## Masing doubling and early reverse yield in a film of unequal grains

**The statement.** Let elastic–perfectly plastic grains of equal modulus and different yield stresses share the strain $e$ of a film, and let first loading from a stress-free state give the film stress $s=F(e)$. Unloading from the point $(e_r,s_r)$, with $e_r>0$, then follows

$$s=s_r-2F\!\left(\frac{e_r-e}{2}\right),\qquad -e_r\le e\le e_r. \tag{1}$$

If the weakest grains, of yield stress $y_{\min}$, have yielded on loading, reverse yield starts at $s_r-2y_{\min}$. It starts while the film is still in tension if $s_r>2y_{\min}$.

### 1. At "share the strain": the premises

Tension is positive and strains are small. The model has four premises.

- **P1.** Every grain has the same equibiaxial in-plane strain $e$, counted with the film's own thermal expansion subtracted. It carries a uniform equibiaxial in-plane stress $\sigma$ and no traction on planes parallel to the film.
- **P2.** A grain with equibiaxial in-plane plastic strain $e_p$ has $\sigma=M(e-e_p)$. The biaxial modulus $M$ is one constant for all grains.
- **P3.** Each grain has a yield stress $y>0$, the same in tension and compression and independent of strain, time and temperature, with $|\sigma|\le y$. The strain $e_p$ stays constant while $|\sigma|<y$. It can grow at $\sigma=+y$ and shrink at $\sigma=-y$.
- **P4.** At the start, $e=0$ and every grain has $\sigma=0$.

Let $p(y)\,dy$ be the volume fraction of grains with yield stress in $dy$. The density $p$ integrates to one, may contain delta functions, and has $y_{\min}>0$ as the lower end of its support. Angle brackets denote the volume average, and the film stress is defined as

$$s=\langle\sigma\rangle=\int_{y_{\min}}^{\infty}p(y)\,\sigma\,dy. \tag{2}$$

A strain step does the work $2\sigma\,de$ per unit volume of a grain, one $\sigma\,de$ for each in-plane direction. Since $de$ is shared, the work per unit volume of film is $2s\,de$. By P1 to P3, the stress of a grain is fixed by its own $y$ and the history of $e$, so each grain can be solved separately and averaged afterwards.

### 2. At "equal modulus": why twins can satisfy P2

Take cubic grains with $\mathbf n=(1,1,1)/\sqrt3$ along the film normal. Write the elastic in-plane strain as $\varepsilon=e-e_p$ and the elastic normal strain as $\varepsilon+d$. The elastic strain tensor is then $\varepsilon\mathbf I+d\,\mathbf{nn}$.

In the cube axes every component of $\mathbf{nn}$ is $1/3$. The strain therefore has diagonal components $\varepsilon+d/3$ and off-diagonal components $d/3$. With $Q=C_{11}+2C_{12}$, Hooke's law gives diagonal stresses $Q(\varepsilon+d/3)$ and off-diagonal stresses $2C_{44}d/3$. These form the tensor

$$\sigma\mathbf I+2C_{44}d\,\mathbf{nn},\qquad \sigma=Q\left(\varepsilon+\frac d3\right)-\frac{2C_{44}d}{3}.$$

Zero traction on the film plane requires $\sigma+2C_{44}d=0$, whence $d=-3Q\varepsilon/(Q+4C_{44})$. Then $\sigma=-2C_{44}d=M\varepsilon$, with

$$M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}. \tag{3}$$

Both tensors are unchanged by any rotation about $\mathbf n$. A twin on the (111) plane parallel to the film is its parent turned by half a revolution about $\mathbf n$. Untwinned (111) grains of any in-plane orientation and grains containing such twins thus have the same $M$.

### 3. At "first loading": what the function F contains

As $e$ rises from zero, a grain follows $\sigma=Me$ until it reaches $y$. It then stays at $y$, and further strain goes into $e_p$. Hence $\sigma=\min(Me,y)$, and for $e\ge0$

$$F(e)=\langle\min(Me,y)\rangle=\int_{y_{\min}}^{Me}y\,p\,dy+Me\int_{Me}^{\infty}p\,dy, \tag{4}$$

with $p=0$ below $y_{\min}$. On differentiation the two terms from the moving limit, $\pm M^2e\,p(Me)$, cancel. Between the kinks that delta functions in $p$ produce,

$$F'(e)=M\int_{Me}^{\infty}p\,dy,\qquad F''(e)=-M^2p(Me). \tag{5}$$

The slope is $M$ times the volume fraction that is still elastic. The film stress therefore keeps rising after first yield, although no grain hardens. The curvature, together with the jumps in slope at the kinks, returns $p$, so $F$ and $M$ contain all the parameters of the model. Equation (4) also gives two bounds: $F(e)\le Me$ and $F(e)\le\langle y\rangle$.

### 4. At the two factors of 2: follow one grain

At the reversal point a grain carries $\sigma_r=\min(Me_r,y)$, and $s_r=F(e_r)$. Let the strain now fall monotonically, and write $\Delta=e_r-e\ge0$. The grain unloads with slope $M$ until it reaches $-y$, where it stays:

$$\sigma=\max(\sigma_r-M\Delta,\,-y).$$

Its stress drop is therefore

$$\sigma_r-\sigma=\min(M\Delta,\ \sigma_r+y). \tag{6}$$

**Grains that have yielded** have $y\le Me_r$ and $\sigma_r=y$. Their drop is $\min(M\Delta,2y)$. On first loading they crossed the interval from $0$ to $y$, and on unloading they must cross the interval from $y$ to $-y$, which is twice as long. This ratio rests on the zero starting stress of P4 and the equal limits of P3.

**Grains that have not yielded** have $y>Me_r$ and $\sigma_r=Me_r$. For them both $\sigma_r+y$ and $2y$ exceed $2Me_r$. As long as $\Delta\le2e_r$, both also exceed $M\Delta$. The drop (6) is then $M\Delta$, which again equals $\min(M\Delta,2y)$.

For $0\le\Delta\le2e_r$ one formula thus covers every grain:

$$\sigma_r-\sigma=\min(M\Delta,2y)=2\min\!\left(M\frac{\Delta}{2},\,y\right). \tag{7}$$

The last minimum is the stress that the same grain had on first loading at the strain $\Delta/2$. Averaging with (2) and using (4) gives

$$s_r-s=2F(\Delta/2),$$

which is (1). The outer 2 and the inner $1/2$ both come from taking the factor 2 out of the minimum. They cancel in the slope, $ds/de=F'(\Delta/2)$, so unloading starts with slope $M$. The unloading branch is the first-loading curve enlarged twofold along both axes, turned by half a revolution and attached at $(e_r,s_r)$.

### 5. At the range: why the rule stops at the opposite strain

The condition $\Delta\le2e_r$ is the range $e\ge-e_r$ in (1). At its end, (1) gives $s=s_r-2F(e_r)=-s_r$.

For $e<-e_r$, the grains that yielded in tension all sit at $-y$. The others entered unloading with $e_p=0$ and carry $\max(Me,-y)$. This expression also covers the first group, because for them $Me<-Me_r\le-y$. Averaging gives

$$s=-F(-e),\qquad e\le-e_r. \tag{8}$$

The film has joined the curve of first loading in compression. If (7) were continued instead, a grain with $y>Me_r$ would be assigned the stress $\max(Me,\,Me_r-2y)$. That value lies below $-y$ once $Me<-y$, in violation of P3. If every grain has yielded at $e_r$, there is no such grain, and both (1) and (8) give $s=-\langle y\rangle$ for $e\le-e_r$.

### 6. At "reverse yield starts": which grain goes first

Reverse yield is defined here as the first decrease of $e_p$ in any grain. By (6), a grain reaches $-y$ when

$$M\Delta=\min(Me_r,y)+y.$$

The right side increases with $y$, so the weakest grains go first. Up to that moment all grains unload elastically, and $s=s_r-M\Delta$. If $Me_r\ge y_{\min}$, the onset is at

$$\Delta_{\rm rev}=\frac{2y_{\min}}{M},\qquad s_{\rm rev}=s_r-2y_{\min}. \tag{9}$$

If $Me_r<y_{\min}$, nothing has yielded, $s_r=Me_r$, and the onset is at $s=-y_{\min}$, in compression.

The inequality $s_r>2y_{\min}$ implies $Me_r>2y_{\min}$, through the bound $F(e)\le Me$, and so ensures that (9) applies. Consequently

$$s_{\rm rev}>0\iff s_r>2y_{\min}. \tag{10}$$

The other bound, $s_r\le\langle y\rangle$, shows that (10) requires $\langle y\rangle>2y_{\min}$. A film with a single yield stress cannot meet this requirement.

By (9), the elastic range of film stress keeps its initial width $2y_{\min}$, while its centre moves from zero to $s_r-y_{\min}$. This shift is the Bauschinger effect of the model.

### 7. At "in tension": flow against the film stress

Define the internal stress of a grain as $\rho=\sigma-s$, so that $\langle\rho\rangle=0$. At the reversal point the weakest grains have $\rho=y_{\min}-s_r$. Elastic unloading lowers $\sigma$ and $s$ by the same amount and leaves $\rho$ unchanged. These grains therefore carry

$$\sigma=s+y_{\min}-s_r,$$

which equals $-y_{\min}$ at $s=s_{\rm rev}$. They flow in compression because they are in compression, and the stronger grains keep the average positive.

The energy balance follows from $de=d\sigma/M+de_p$. Multiplying by $2\sigma$ and averaging gives

$$2s\,de=d\!\left(\frac{\langle\sigma^2\rangle}{M}\right)+dD,\qquad dD=2\langle\sigma\,de_p\rangle=2\langle y\,|de_p|\rangle\ge0,$$

where $D$ is the energy dissipated per unit volume and P3 was used in the last equality. Since $\langle\rho\rangle=0$, the stored energy splits into $s^2/M+U$, with $U=\langle\rho^2\rangle/M$. Inserting the averaged relation $de=ds/M+d\langle e_p\rangle$ on the left cancels the term $d(s^2/M)$ and leaves

$$-dU=dD-2s\,d\langle e_p\rangle. \tag{11}$$

During reverse flow in tension, $s>0$ and $d\langle e_p\rangle<0$, so both contributions on the right are positive. The energy stored in the internal stresses supplies the dissipation and the work done against the film stress.

### 8. At the second reversal: the loop closes

Stop unloading at $(e_b,s_b)$, with $\Delta_b=e_r-e_b\le2e_r$, and raise the strain again. Grains with $2y\le M\Delta_b$ start from $-y$, and their stress rises by $\min[M(e-e_b),2y]$. The others unloaded elastically and retrace their path. Their rise is $M(e-e_b)$, which stays below $2y$ up to $e_r$, so the same minimum describes them. Averaging gives

$$s=s_b+2F\!\left(\frac{e-e_b}{2}\right),\qquad e_b\le e\le e_r. \tag{12}$$

At $e=e_r$ the rise of each grain equals its drop (7), so every grain is back at $\sigma_r$ and the cycle repeats.

A grain that yields in reverse flows through the plastic strain $\Delta_b-2y/M$ twice per cycle, dissipating $2y$ per unit plastic strain. The energy lost per cycle and unit volume is therefore

$$W=2\oint s\,de=4\left\langle y\,\max\!\left(\Delta_b-\frac{2y}{M},\,0\right)\right\rangle. \tag{13}$$

### 9. At "unequal grains": two populations

Let twinned grains of yield stress $y_t$ fill the volume fraction $f$, with $0<f<1$. Let untwinned grains of yield stress $y_u<y_t$ fill the rest, so that $y_{\min}=y_u$. Equation (4) becomes

$$F(e)=(1-f)\min(Me,y_u)+f\min(Me,y_t). \tag{14}$$

Its slopes are $M$, $fM$ and zero, with kinks at $Me=y_u$ and $Me=y_t$. By (1), unloading has the same slopes, with kinks at $M\Delta=2y_u$ and $M\Delta=2y_t$ as far as these lie within $\Delta\le2e_r$. On the middle segment

$$s=s_r-2(1-f)y_u-fM\Delta. \tag{15}$$

Criterion (10) reads $f\,[\min(Me_r,y_t)-y_u]>y_u$. It must hold for both arguments of the minimum, which gives one condition on the microstructure and one on the loading:

$$f>\frac{y_u}{y_t-y_u},\qquad Me_r>y_u\left(1+\frac1f\right). \tag{16}$$

If the two populations carry the stresses $\sigma_u$ and $\sigma_t$, their internal stresses are $-f(\sigma_t-\sigma_u)$ and $(1-f)(\sigma_t-\sigma_u)$. Hence $U=f(1-f)(\sigma_t-\sigma_u)^2/M$.

### 10. In numbers: a silver film with twinned and untwinned grains

Take a model Ag film with the (111) geometry of comment 2. The compiled room-temperature constants listed by Blaschke are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. Equation (3) gives $M$ = 174 GPa. The compiled linear expansion at 293 K, from Kaye and Laby, is $\alpha_f$ = 18.9 ppm/K.

The assumed parameters are $y_u$ = 80 MPa, $y_t$ = 400 MPa, $f$ = 0.6 and a substrate expansion $\alpha_s$ = 3 ppm/K. All constants are assumed independent of temperature, and the results below are those of this model.

The film is stress-free at $T_0$ = 500 K, is cooled to $T_r$ = 300 K and is heated back. The substrate is taken to impose its free expansion $\alpha_s(T-T_0)$. Subtracting the film's own expansion gives

$$e=(\alpha_f-\alpha_s)(T_0-T).$$

An elastic grain thus changes its stress by 2.76 MPa per kelvin. Conditions (16) require a twinned fraction above 0.250 and cooling by more than 77.2 K, and both are met.

Cooling ends at $e_r$ = 0.318 %. Here $Me_r$ = 553 MPa exceeds $y_t$, so both populations have yielded, and (14) gives $s_r$ = 272 MPa. On heating, (9) places reverse yield at $M\Delta=2y_u$. Equation (15) places zero film stress at $M\Delta_0=[s_r-2(1-f)y_u]/f$. The twinned grains stay elastic throughout heating, because $Me_r<2y_t$.

The film stress $s$ is plotted against temperature for cooling from 500 K to 300 K, by (14), and for heating back, by (1), together with the grain stresses $\sigma_u$ and $\sigma_t$ on heating, for $f$ = 0.6, $y_u$ = 80 MPa and $y_t$ = 400 MPa. The heating branch repeats the first two slopes of the cooling branch, with an elastic segment twice as long. It bends at 358 K, where $\sigma_u$ reaches $-y_u$, but the twinned grains keep the film in tension up to 425 K.

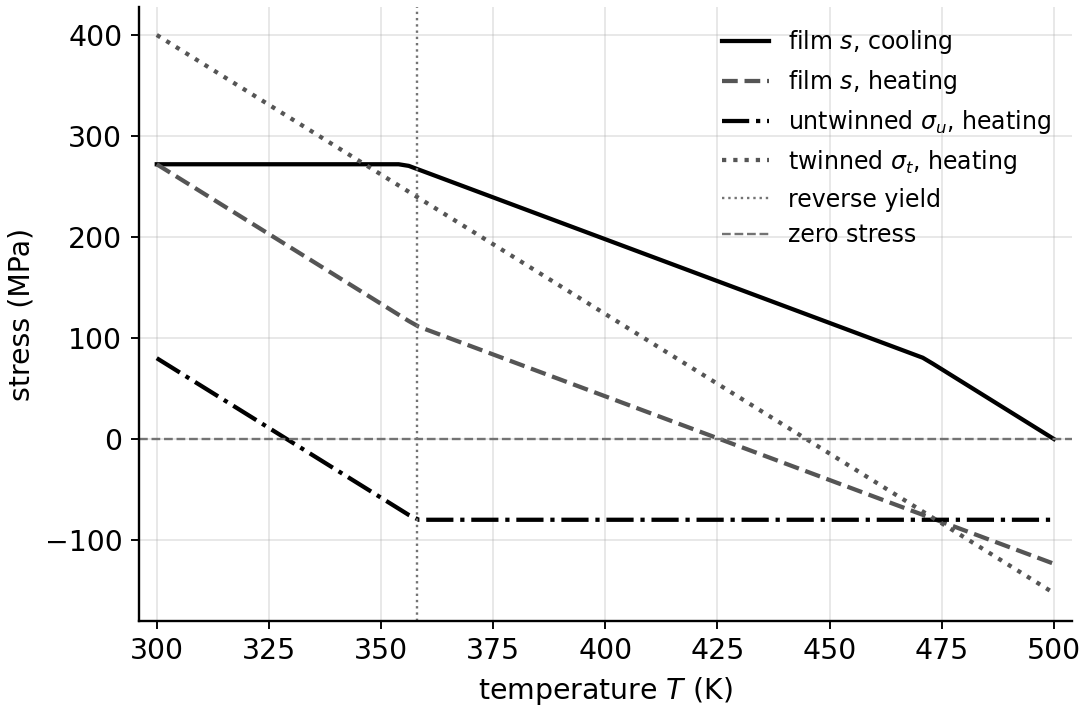

| Event | $T$ (K) | $\sigma_u$ (MPa) | $\sigma_t$ (MPa) | $s$ (MPa) |
|---|---|---|---|---|
| Start | 500 | 0 | 0 | 0 |
| Untwinned grains yield | 471 | 80 | 80 | 80 |
| Twinned grains yield | 355 | 80 | 400 | 272 |
| Reversal | 300 | 80 | 400 | 272 |
| Reverse yield starts | 358 | −80 | 240 | 112 |
| Film stress is zero | 425 | −80 | 53.3 | 0 |
| End of heating | 500 | −80 | −153 | −124 |

Between the onset of reverse yield and zero film stress, $\langle e_p\rangle$ falls by $q=(1-f)(\Delta_0-2y_u/M)$ while $s$ falls linearly. The dissipation is $2y_uq$ = 68.8 kJ/m³, and the work against the film stress is $s_{\rm rev}q$ = 48.1 kJ/m³. Their sum equals the fall of $U$, 117 kJ/m³, as (11) requires. Each further cycle between the two temperatures has $\Delta_b=e_r$ and, by (13), dissipates 289 kJ/m³.

First yield takes 29.0 K of cooling, and reverse yield takes twice that, 57.9 K of heating. The untwinned grains then begin to flow in compression while the film still carries a tension of 112 MPa.